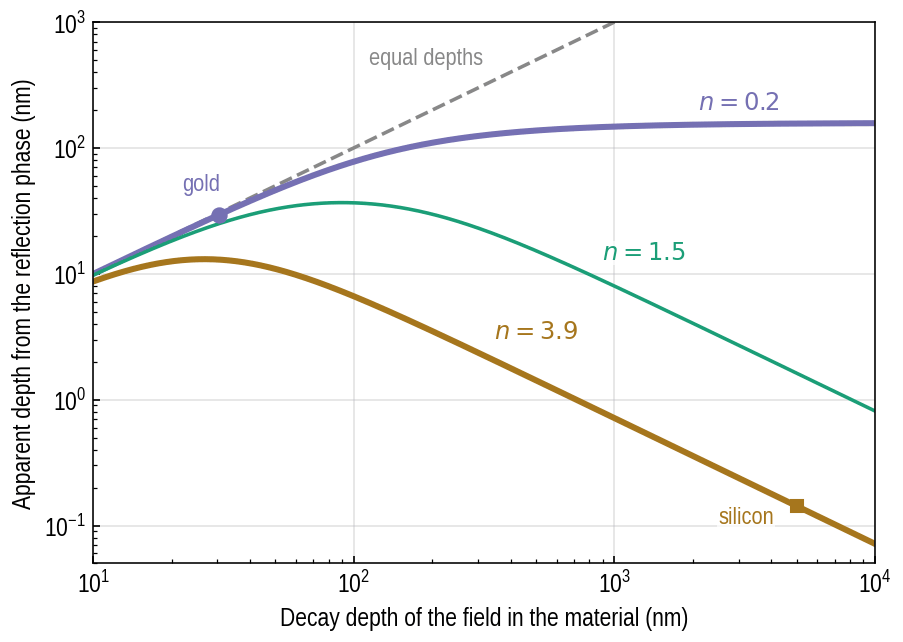

An absorption measurement gives the depth $s$ over which the field falls by a factor $e$. An interferometer gives a phase, which can be written as an apparent depth $a$: how far below the real surface a sign-flipping mirror in air would have to lie to return the same phase. For $n>1$, the two are linked by a reflection symmetry.

**Claim.** At fixed $n>1$, decay depths $s$ and $s_*^2/s$ give the same $a$, where $s_*=\ell/\sqrt{n^2-1}$, $\ell=\lambda/2\pi$ and $\lambda$ is the wavelength.

**Proof.** Take normal incidence from air on a smooth, homogeneous, opaque, nonmagnetic medium of index $N=n+i\kappa$, with time factor $e^{-i\omega t}$. Continuity of the field and its slope gives the reflection coefficient $r=(1-N)/(1+N)$. Hence

$$-r=\frac{n^2+\kappa^2-1+2i\kappa}{|N+1|^2}.$$

Its phase is $\delta=2a/\ell$, since light covers the apparent depth twice. Inserting $\kappa=\ell/s$,

$$\tan\frac{2a}{\ell}=\frac{2\kappa}{\kappa^2+n^2-1}=\frac{2s_*/\ell}{\,s/s_*+s_*/s\,}.$$

The right side is unchanged by $s\to s_*^2/s$, and $0<\delta<\pi/2$, so $a$ is unchanged too. ∎

The denominator is smallest at $s=s_*$. On a logarithmic depth axis, each curve with $n>1$ is therefore mirror-symmetric about its own crest.

**Test.** The curves are calculated for 633 nm, so $\ell=100.7$ nm. For $n=1.5$ the crest should stand at $s_*=90$ nm, and the left edge of the plot, $s=10$ nm, should have its partner at $90^2/10=810$ nm. Compare the heights of the green curve at these two places: they agree, although the field reaches 81 times deeper at the second.

The silicon square tests the brown curve, $n=3.9$, where $s_*=26.7$ nm. Its partner lies far beyond the left edge. There the formula reduces to $a\approx s$, the dashed line, so the square itself should sit at

$$a\approx\frac{s_*^2}{s}=\frac{(26.7\ \text{nm})^2}{5000\ \text{nm}}=0.14\ \text{nm}.$$

Check this against the vertical axis. The long decay depth is precisely what makes the apparent depth small.

For $n<1$, $s_*^2$ is negative and no mirror point exists. Instead,

$$\cot\delta=\frac12\left(\kappa-\frac{1-n^2}{\kappa}\right)$$

falls steadily as $\kappa$ decreases, so $\delta$ rises towards $\pi$ and $a$ towards $\lambda/4$. The purple curve shows this ceiling.

The symmetry also decides what phase can tell you about absorption. With $n$ known, a horizontal line through the purple curve meets it once, so the phase fixes $s$. Below a green or brown crest there are two solutions, and a rough transmission measurement can choose between them if they are well separated.